# Choosing a source temperature

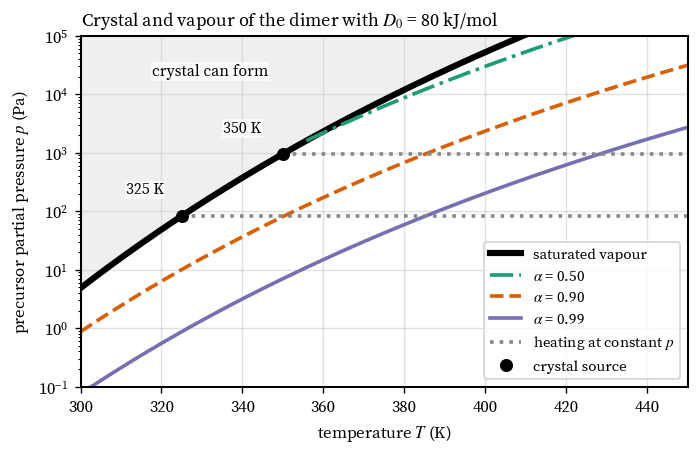

**Exercise**

A model precursor forms a crystal of dimers. The curves are calculated for ideal gases at equilibrium; $\alpha$ is the fraction of the original dimers that has split into monomers. Saturated vapour leaves the crystal source and is heated in a delivery line at constant precursor partial pressure $p$.

The reactor needs $\alpha \ge 0.99$, and the line tolerates at most 400 K.

1. Which source temperature delivers the highest permitted $p$?
2. A second line tolerates more heat. If its source is raised from 325 K to 350 K, how much hotter must the line be to keep $\alpha = 0.99$?

**Solution**

1. At 400 K, the solid blue curve lies at about $2\times10^2$ Pa. Higher pressure would leave too many dimers. Following this pressure left to the black curve gives a source temperature of about 334 K.

2. The dotted lines meet the blue curve near 385 K and 428 K. The line must therefore be about 43 K hotter, for a source only 25 K hotter: roughly 1.7 K per kelvin. The black curve climbs more steeply at the source than the blue one does at the line, so the line needs a wider temperature step to accommodate the same rise in pressure.